# Data-dilution penalty of threaded state estimation

A gate etch chamber drifts on every run, whichever product is inside. A product that learns from its own readings sees that drift at intervals. This guide derives how the prediction variance depends on the interval. At each **Predict** prompt, write down an answer before reading on.

## Premises and notation

Count the chamber's runs by $t=0,1,2,\dots$ and let $x_t$ be the chamber state, expressed as a shift of the etched gate linewidth.

1. **Drift.** The state follows $x_{t+1}=x_t+w_t$. The increments $w_t$ are independent Gaussian variables with mean zero and variance $Q>0$.
2. **Thread.** One product runs at $t=0,n,2n,\dots$, with $n$ a positive integer, so its share of the runs is $1/n$. Its run number $k$ has the true linewidth
$$z_k=s_k+g\,u_k,\qquad s_k=x_{kn}+b .$$
Here $b$ is a constant product offset, $g\neq0$ is a known recipe gain, and $u_k$ is the recipe setting. Recipe settings do not alter the chamber state.
3. **Metrology.** Each run of the product gives a reading $r_k=z_k+v_k$, available before the product's next run. The errors $v_k$ are independent Gaussian variables with mean zero and variance $R>0$.
4. **Start.** The initial thread state $s_0$ is Gaussian with finite variance $P_0>0$. The variable $s_0$, all $w_t$ and all $v_k$ are mutually independent.
5. **Threaded estimation.** The estimate of $s_k$, and hence the setting $u_k$, uses the product's own earlier readings and no others.

The setting $u_k$ is known when the reading arrives, so its effect can be subtracted:
$$y_k=r_k-g\,u_k=s_k+v_k .$$
Write $Y_k=(y_0,\dots,y_k)$ for the data after run $k$. Two variances describe what is known about the thread state:

- $P_k=\operatorname{Var}(s_k\mid Y_{k-1})$, the prediction variance before the reading, with $P_0$ as the starting value;
- $S_k=\operatorname{Var}(s_k\mid Y_k)$, the variance after the reading.

Let $\hat s_k$ be the conditional mean of $s_k$ before reading $k$. For any other prediction $a$ computed from the same data,
$$E[(s_k-a)^2\mid Y_{k-1}]=P_k+(\hat s_k-a)^2 .$$
The cross term vanishes because $s_k-\hat s_k$ has conditional mean zero. Hence $\hat s_k$ is the optimal prediction in mean square, and $P_k$ is its error variance.

This variance also has a direct meaning for control. With target $T$, the setting $u_k=(T-\hat s_k)/g$ gives
$$z_k-T=s_k-\hat s_k .$$
The true linewidth then misses its target with variance $P_k$.

## Step 1: cross the gap between two thread runs

**Predict.** Between two successive runs of the product, the chamber processes $n-1$ runs of other products. Does the thread state collect $n-1$ increments or $n$?

It collects $n$, because the time index advances from $kn$ to $(k+1)n$:
$$s_{k+1}-s_k=x_{(k+1)n}-x_{kn}=\sum_{j=0}^{n-1}w_{kn+j}.$$
The offset $b$ has cancelled. The increments are independent, so their variances add to $nQ$.

The sum is also independent of $s_k$ and $Y_k$, which depend on $s_0$, earlier increments and metrology errors. Conditional on $Y_k$, the variance of $s_{k+1}$ is therefore
$$P_{k+1}=S_k+nQ .$$
Since the sum has mean zero, the conditional mean does not change across the gap.

## Step 2: absorb one reading

**Predict.** Two independent pieces of Gaussian information about $s_k$ are available: a prediction with variance $P_k$ and a reading with variance $R$. Which quantities add, the variances or their reciprocals?

Bayes' rule multiplies the prediction density by the density of the reading. As a function of $s$, the result is proportional to
$$\exp\!\left[-\frac{(s-\hat s_k)^2}{2P_k}-\frac{(y_k-s)^2}{2R}\right].$$
The exponent is quadratic in $s$, so the new density is Gaussian. The coefficient of $s^2$ is $-\tfrac12(1/P_k+1/R)$, while a Gaussian of variance $S_k$ has the coefficient $-1/(2S_k)$. The reciprocals add:
$$\frac1{S_k}=\frac1{P_k}+\frac1R,\qquad S_k=\frac{P_kR}{P_k+R}.$$

The terms linear in $s$ give the new mean:
$$\frac{\hat s_k/P_k+y_k/R}{1/P_k+1/R}=\hat s_k+K_k(y_k-\hat s_k),\qquad K_k=\frac{P_k}{P_k+R}.$$

Adding the independent Gaussian drift of Step 1 leaves the density Gaussian. Starting from the Gaussian $s_0$, both steps can thus be repeated for every $k$.

## Step 3: find the steady variance

Combining the two steps gives a recursion that contains no readings:
$$P_{k+1}=f(P_k),\qquad f(P)=\frac{PR}{P+R}+nQ .$$

**Predict.** In a steady cycle, what must be equal to the variance $nQ$ added by drift?

It must equal the variance removed by one reading. Setting $P_{k+1}=P_k=P$ gives
$$nQ=P-\frac{PR}{P+R}=\frac{P^2}{P+R}.$$
Multiplication by $P+R$ turns this balance into a quadratic equation:
$$P^2-nQ\,P-nQR=0 .$$
The product of its roots is $-nQR<0$, so one root is positive and the other is negative. A variance cannot be negative, which leaves
$$\boxed{P(n)=\frac{nQ+\sqrt{n^2Q^2+4nQR}}{2}}$$

This is the variance immediately before the product's next reading. Immediately after that reading, the variance is $P(n)-nQ$.

## Step 4: check that the recursion reaches it

A fixed point describes long operation if the recursion converges to it. Write $P=P(n)$ and subtract $f(P)=P$ from the recursion:
$$P_{k+1}-P=\frac{P_kR}{P_k+R}-\frac{PR}{P+R}
=\frac{R^2\,(P_k-P)}{(P_k+R)(P+R)} .$$

**Predict.** Why does this difference shrink whatever the starting variance $P_0$?

Since $P_k>0$, the factor $R/(P_k+R)$ is below 1. Therefore
$$|P_{k+1}-P|\le\frac{R}{P+R}\,|P_k-P| .$$
The remaining factor $R/(P+R)$ is a fixed number below 1. The difference tends to zero at least geometrically, and the initial uncertainty, including that of the offset $b$, drops out of the steady variance.

The gain settles as well. Using $P^2/(P+R)=nQ$,
$$K(n)=\frac{P(n)}{P(n)+R}=\frac{nQ}{P(n)} .$$
The steady estimator is the exponentially weighted moving average
$$\hat s_{k+1}=\hat s_k+K(n)\,(y_k-\hat s_k),$$
with a weight that depends on the interval $n$.

## Step 5: read off the growth laws

Measure variances in units of $R$:
$$m=\frac{nQ}{R},\qquad p=\frac{P(n)}{R}.$$
The boxed result becomes
$$p=\frac{m+\sqrt{m^2+4m}}2=\frac{\sqrt m\,\bigl(\sqrt m+\sqrt{m+4}\bigr)}2 .$$

**Predict.** Which ratio decides whether drift is slow: $Q/R$ or $nQ/R$?

The variable $m=nQ/R$ decides. It compares the drift accumulated over the whole gap with the metrology variance.

**Slow drift, $m\to0$.** The bracket tends to 2, so $p/\sqrt m\to1$ and
$$P(n)\simeq\sqrt{nQR}.$$
The variance grows as $\sqrt n$.

**Fast drift, $m\to\infty$.** Now $p/m\to1$, so
$$P(n)\simeq nQ ,$$
and the variance grows as $n$. The next term follows from $\sqrt{m^2+4m}-m\to2$, which gives $p-m\to1$. The variance approaches $nQ+R$: the error of the latest reading plus the drift since it was taken.

The passage between the two laws can be followed through a local exponent. Treat $n$ as continuous and write the steady balance as $m=p^2/(1+p)$. Then
$$\ln m=2\ln p-\ln(1+p),\qquad
\frac{d\ln m}{d\ln p}=2-\frac{p}{1+p}=\frac{2+p}{1+p}.$$
At fixed $Q$ and $R$, $d\ln m=d\ln n$, so inversion gives
$$\beta=\frac{d\ln P}{d\ln n}=\frac{1+p}{2+p}.$$
The exponent rises from $\tfrac12$ at $p\to0$ to 1 at $p\to\infty$. It passes the midpoint $\tfrac34$ at $p=2$, where $m=\tfrac43$. The corresponding interval is
$$n_{3/4}=\frac{4R}{3Q}.$$
At fixed $Q$ and $R$, increasing $n$ thus moves a thread out of the square-root regime and towards the linear one.

The full variance runs close to the square-root law at small $m$ and bends up towards the linear law at large $m$, staying above both. Plotted is $p$ against $m$ on logarithmic axes, so that the slope of the full curve is the exponent $\beta$ and one curve serves every $Q$ and $R$. The vertical line marks the midpoint $m=\tfrac43$, where this slope is $\tfrac34$.

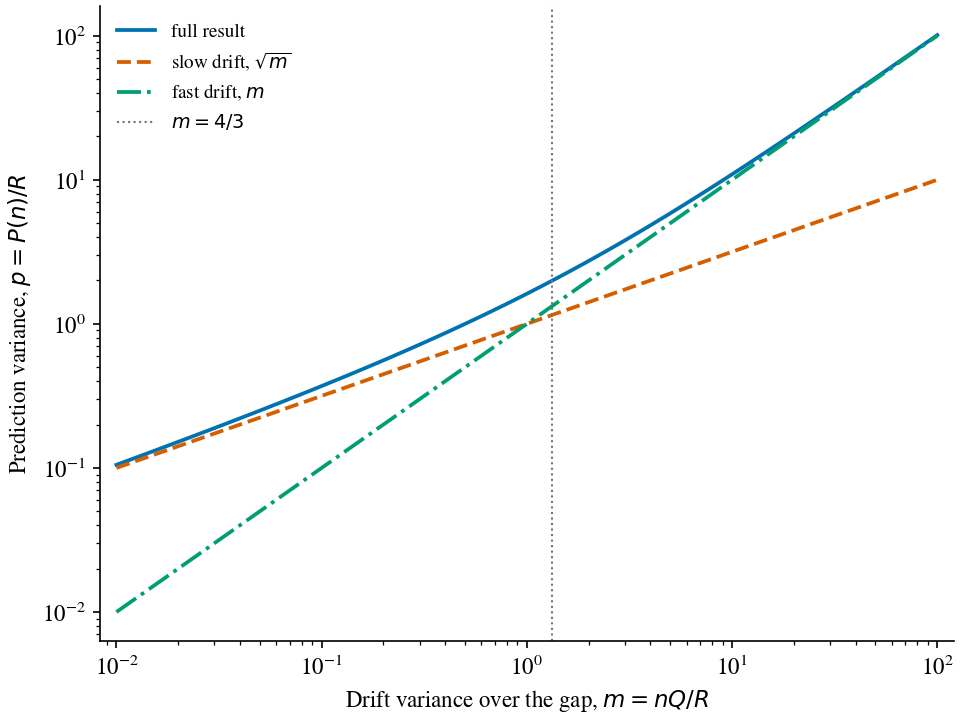

## Step 6: define and bound the penalty

A penalty needs a reference. Take a pooled estimator for the same chamber under two further premises: every run is read with the same independent Gaussian error variance $R$ before the next run, and all product offsets and recipe effects are known. Subtracting these known terms turns every reading into a reading of $x_t$. The derivation then applies with $n=1$, and the pooled prediction variance is $P(1)$.

Define the data-dilution penalty as the variance ratio, with $q=Q/R$:
$$D(n)=\frac{P(n)}{P(1)}
=\sqrt n\;\frac{\sqrt{nq}+\sqrt{nq+4}}{\sqrt q+\sqrt{q+4}} .$$

**Predict.** A thread has $1/n$ of the pooled data. Can its variance penalty exceed $n$?

It cannot. For $n>1$, two monotonic functions enclose the penalty:

- $p/\sqrt m=\tfrac12(\sqrt m+\sqrt{m+4})$ increases with $m$. Going from $m=q$ to $m=nq$ therefore gives $D(n)/\sqrt n>1$.
- $p/m=\tfrac12(1+\sqrt{1+4/m})$ decreases with $m$. The same change gives $D(n)/n<1$.

Together,
$$\sqrt n<D(n)<n\qquad(n>1,\ Q>0,\ R>0).$$
At fixed $n$, the lower bound is approached for $q\to0$ and the upper bound for $q\to\infty$.

## Numerical illustration: a product with a small share of a gate etch chamber

One product takes 5 percent of the chamber's runs. With its runs evenly spaced, as the premises require, $n=$ 20.

The model chamber has an assumed drift standard deviation of 0.05 nm per run and an assumed metrology standard deviation of 0.5 nm. Squaring them gives $Q=$ 0.00250 nm² and $R=$ 0.250 nm². The drift accumulated over one gap, in units of $R$, is $m=$ 0.200.

**Predict.** Is this thread below or above the midpoint $m=\tfrac43$, and between which bounds must its penalty lie?

It is below the midpoint. The bounds on the penalty are $\sqrt n=$ 4.47 and $n=$ 20. The boxed formula and the gain formula give:

| Steady quantity | Pooled, $n=1$ | Threaded |
|---|---:|---:|
| Prediction variance (nm²) | 0.0263 | 0.140 |
| Prediction standard deviation (nm) | 0.162 | 0.374 |
| Estimator gain $K$ | 0.0951 | 0.358 |

The variance penalty is $D=$ 5.31, which lies between the two bounds. The standard deviation of the linewidth error rises by the factor $\sqrt D=$ 2.30. The local growth exponent is $\beta=$ 0.609, and it would reach $\tfrac34$ at an interval of about 133 runs. For this model chamber, the thread's true linewidth misses its target with a standard deviation of 0.374 nm, compared with 0.162 nm under pooled estimation.